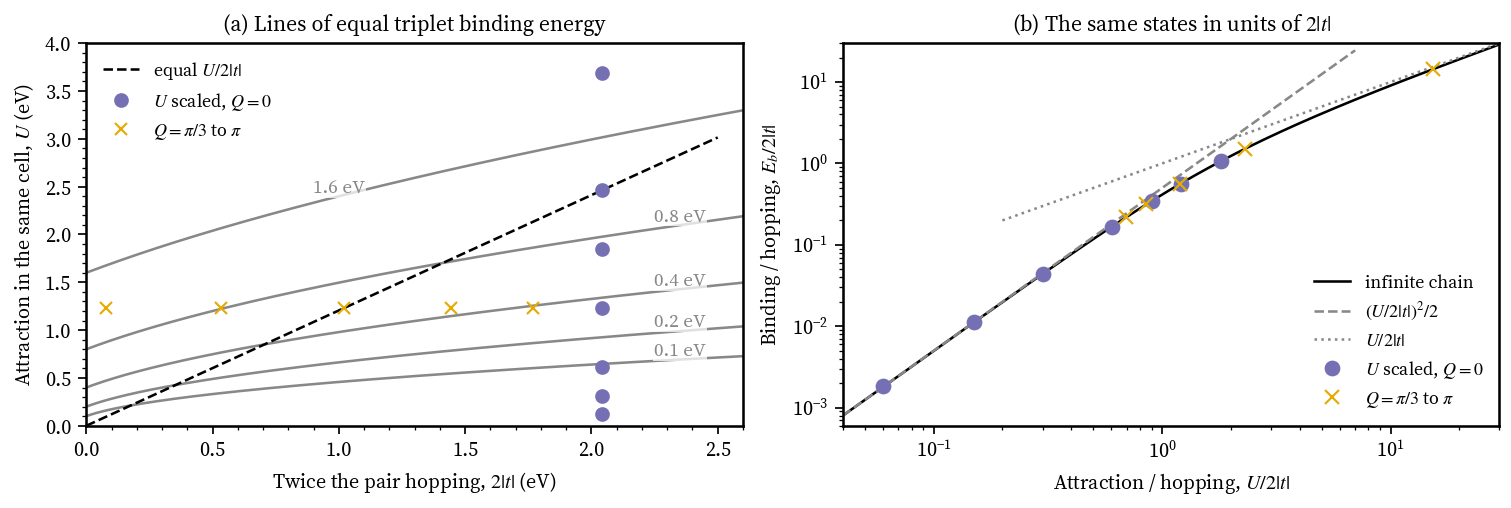

An electron and a hole on a chain can bind into an exciton when they attract each other. In the model used here the attraction $U$ acts only when both sit in the same cell. Each particle hops only between neighbouring cells, so a single hopping energy $|t|$ sets the pair's relative motion. The binding energy $E_b$ is counted from the lowest energy of a free pair with the same total momentum $Q$.

The marks in panel (a) are computed spin-triplet states, reached in two ways. Down the column of discs, $U$ is weakened at fixed hopping, as stronger screening would do. Along the row of crosses, $U$ stays fixed and $Q$ grows towards the left: the electron's and the hole's contributions to the relative hopping then partly cancel.

Follow the dashed line through one cross and one disc. The disc has twice the hopping and twice the attraction of the cross. The grey contours show what happens to the binding: the cross lies between 0.4 and 0.8 eV, the disc between 0.8 and 1.6 eV. Relative motion contains only these two energies, so multiplying both by a common factor multiplies the binding by that factor too. What remains is a relation between ratios:

$$\frac{E_b}{2|t|}=\sqrt{1+\left(\frac{U}{2|t|}\right)^2}-1 .$$

In panel (b) the two states merge into one mark, a cross on top of a disc, and all the others fall on the same curve. Its slope tells how sensitive the binding is. At the lower left, $E_b\approx U^2/4|t|$, so halving the attraction quarters the binding. At the upper right the pair is nearly confined to one cell, and $E_b$ approaches $U$.

Now use the curve for a state that is not drawn: the spin singlet at $Q=0$. Singlets also feel an exchange repulsion, which in this model acts in the same cell and amounts to 0.26 eV. It therefore simply reduces the attraction, from 1.23 to 0.97 eV, while $2|t|$ stays at 2.04 eV. The new ratio is $0.97/2.04\approx0.48$. Read the height of the solid curve there and multiply it by 2.04 eV. As a check, find the height 0.97 eV in the column of discs in panel (a) and see which contour runs just below it.

Solving the singlet directly gives 0.219 eV, against 0.342 eV for the triplet. A 21% loss of attraction has cost 36% of the binding, close to what the quadratic part of the curve demands.

The same reading works for any chain with hopping only between neighbouring cells and an attraction confined to one cell. Longer hops, or an attraction reaching into neighbouring cells, bring in a further energy, and $U/2|t|$ alone no longer fixes the answer.

A run of the calculation behind this took 7.8 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
